# How to read a convergence plot with stairs

A model power grid has 5 × 5 nodes joined by equal wires. Current enters only at the four corners, each fed through a small resistance from a supply held at a fixed voltage. Draw a little more current at the centre, and the voltage sags further at every node, even at the corners. This extra sag can be calculated as a sum over paths along the wires from the centre to the node you watch. Paths may double back, and every path adds to the sag. The first term holds the path of zero wires, the second those of one wire, and so on. The figure shows how much of the final sag is still missing after $m$ terms.

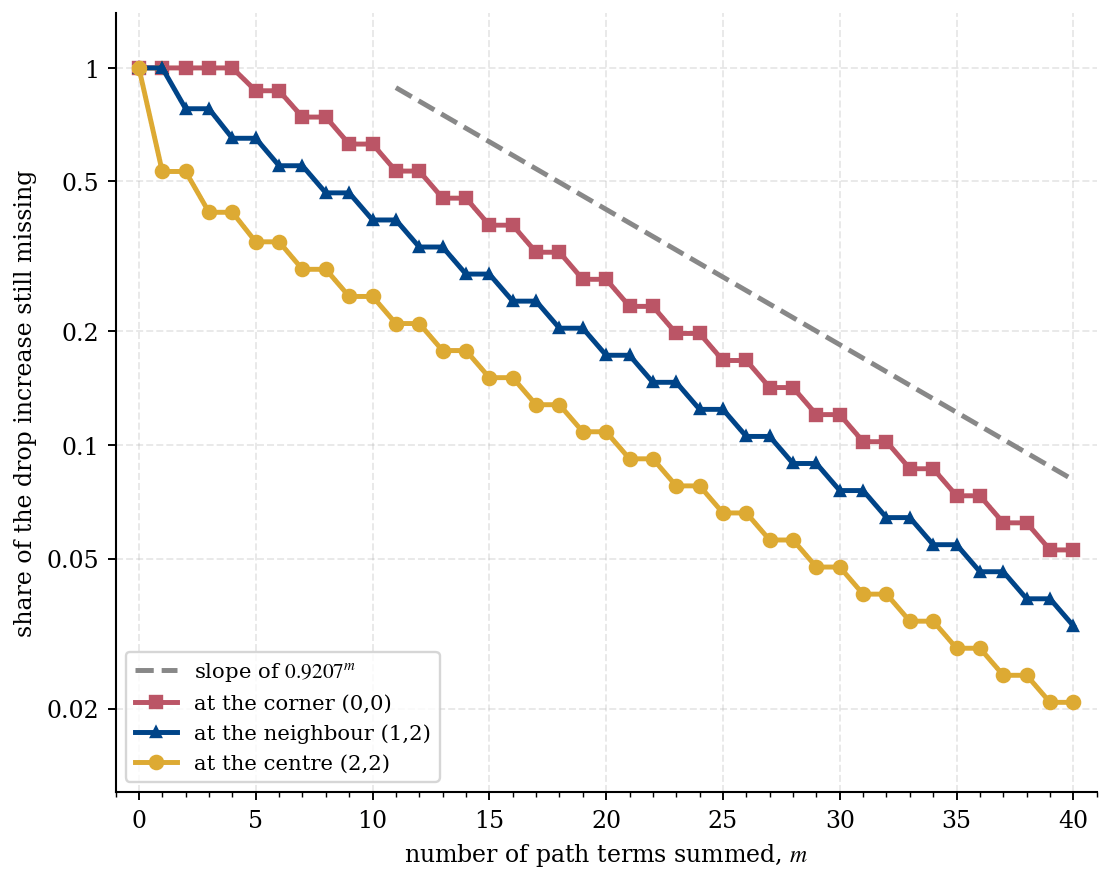

**1. The height.** Each curve is measured against its own final value, so all start at 1. A lower curve means a sum nearer completion, not a smaller sag.

**2. The first fall.** A curve stays at 1 until a path is long enough to reach its node. Find the first salmon square below 1 and subtract one from its $m$, because the count of wires starts at zero. You have the number of wires on the shortest route from centre to corner. Check it on a sketch of the grid.

**3. The stairs.** Colour the nodes like a chessboard. Every wire joins opposite colours, so a path from the centre back to the centre needs an even number of wires, and every second term adds nothing. The corners have the centre's colour; the neighbour has the other. Compare where the blue curve falls with where the yellow and salmon ones do: they take turns.

**4. The slope.** On a logarithmic axis, a straight trend means multiplication by a constant factor. Follow the salmon squares from $m=11$, at about 0.53, down to a tenth of that. You arrive at $m=39$, 28 terms later, so the average factor per term is

$$0.1^{1/28}\approx0.92.$$

The dashed line has this slope; its height carries no meaning. All three curves run parallel to it because the factor belongs to the whole grid. Imagine a walker stepping at random from node to node, able to leave only at the corners. In the long run, its chance of still being inside shrinks by about 8% per step, averaged over the stairs.

**5. The sideways gap.** Move along the 0.2 line from yellow to salmon. The gap is roughly eleven terms, far more than the number of wires you counted in step 2. Much of the rest is the centre's head start: its first term alone takes yellow down to about 0.53, a fall that needs about eight terms at the later pace.

**6. Beyond the edge.** Now use the slope to predict. Yellow ends near 0.02, and halving takes between eight and nine terms. If the trend continues, the centre's sum will be within 1% of its final value just before $m=50$.